## Fractional to Cartesian coordinates: a two-site dimer

Let a right-handed cell have edge vectors $\mathbf a,\mathbf b,\mathbf c$ of lengths $a,b,c$, with angles $\alpha=\angle(\mathbf b,\mathbf c)$, $\beta=\angle(\mathbf a,\mathbf c)$ and $\gamma=\angle(\mathbf a,\mathbf b)$. Fractional coordinates form a column $\mathbf x$, and the Cartesian position is $\mathbf r=M\mathbf x$, so the columns of $M$ are the edge vectors.

### General statement

Place $\mathbf a$ along $+x$ and $\mathbf b$ in the $xy$ plane with positive $y$ component. The first two columns are then $(a,0,0)$ and $(b\cos\gamma,\,b\sin\gamma,\,0)$. For the third, $\mathbf a\cdot\mathbf c=ac\cos\beta$ fixes $c_x$, $\mathbf b\cdot\mathbf c=bc\cos\alpha$ fixes $c_y$, and $\det M=V$, the cell volume, fixes $c_z$:

$$
M=\begin{pmatrix}
a & b\cos\gamma & c\cos\beta\\
0 & b\sin\gamma & c\,\dfrac{\cos\alpha-\cos\beta\cos\gamma}{\sin\gamma}\\
0 & 0 & \dfrac{V}{ab\sin\gamma}
\end{pmatrix}.
$$

The entries of $M^TM$ are the scalar products of the edge vectors, which form the metric matrix $G$. Hence $V^2=\det G$, or

$$V=abc\sqrt{1-\cos^2\alpha-\cos^2\beta-\cos^2\gamma+2\cos\alpha\cos\beta\cos\gamma}.$$

A fractional difference $\Delta\mathbf x$ has squared length

$$d^2=(M\Delta\mathbf x)^T(M\Delta\mathbf x)=\Delta\mathbf x^T G\,\Delta\mathbf x .$$

If $M'$ describes the same cell in another right-handed Cartesian frame, then $M'^TM'=G$ too. The matrix $Q=M'M^{-1}$ satisfies $Q^TQ=1$ and $\det Q=V/V=1$, so it is a rotation, and $d$ is unchanged.

### Two-site model

As a model of the V–V dimer in monoclinic VO₂, take two vanadium sites per cell, at $\pm(x,y,z)$, with $\alpha=\gamma=90^\circ$. All parameters are assumed: $a=$ 5.8 Å, $b=$ 4.5 Å, $c=$ 5.4 Å, $\beta=$ 122°, and $(x,y,z)=$ (0.24, 0.02, 0.03).

The general matrix reduces to

$$
M=\begin{pmatrix}a&0&c\cos\beta\\0&b&0\\0&0&c\sin\beta\end{pmatrix},
\qquad V=abc\sin\beta .
$$

With $\Delta\mathbf x=(2x,2y,2z)^T$,

$$M\Delta\mathbf x=\begin{pmatrix}2xa+2zc\cos\beta\\2yb\\2zc\sin\beta\end{pmatrix},$$

$$d^2=4\left(x^2a^2+y^2b^2+z^2c^2+2xz\,ac\cos\beta\right).$$

### A second convention

Now place $\mathbf c$ along $+z$ and $\mathbf b$ along $+y$:

$$
M'=\begin{pmatrix}a\sin\beta&0&0\\0&b&0\\a\cos\beta&0&c\end{pmatrix},\qquad
Q=M'M^{-1}=\begin{pmatrix}\sin\beta&0&-\cos\beta\\0&1&0\\\cos\beta&0&\sin\beta\end{pmatrix}.
$$

This $Q$ is a rotation about $+y$ by $\beta-90^\circ$, here 32°. The two frames give:

| Convention | $\Delta x$ (Å) | $\Delta y$ (Å) | $\Delta z$ (Å) | $d$ (Å) |
|---|---|---|---|---|
| $\mathbf a\parallel x$ | 2.61 | 0.180 | 0.275 | 2.63 |
| $\mathbf c\parallel z$ | 2.36 | 0.180 | −1.15 | 2.63 |

The $x$ and $z$ components differ, while the length agrees with the value 2.63 Å from $\Delta\mathbf x^TG\Delta\mathbf x$. Both matrices have determinant $V=$ 120 Å³.

Translating the site at $-(x,y,z)$ by $\mathbf a$ gives the other neighbour along the chain. Its fractional difference from the site at $(x,y,z)$ is $(1-2x,-2y,-2z)^T$, and the same metric gives a separation of 3.20 Å. The pair at $\pm(x,y,z)$ is therefore the shorter of these two links, the dimer of the model.

$x$ is varied in the plot of the two separations, with $a=$ 5.8 Å, $b=$ 4.5 Å, $c=$ 5.4 Å, $\beta=$ 122°, $y=$ 0.02 and $z=$ 0.03 held fixed. The pair at $\pm(x,y,z)$ lengthens with $x$ while the other link shortens, and the two are equal at $x=$ 0.265. Beyond this crossing the other link is the shorter one and takes over as the dimer.

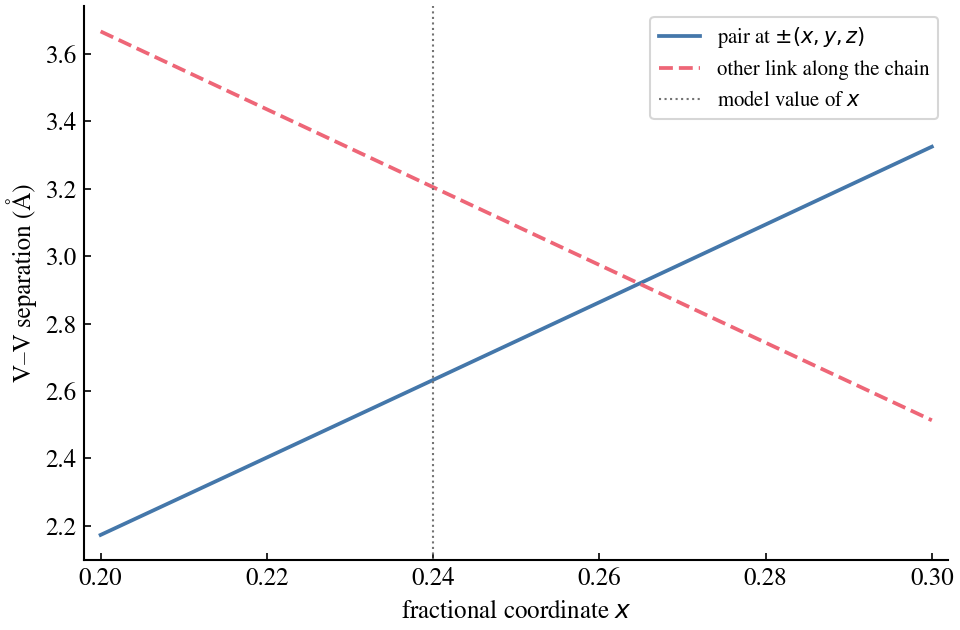

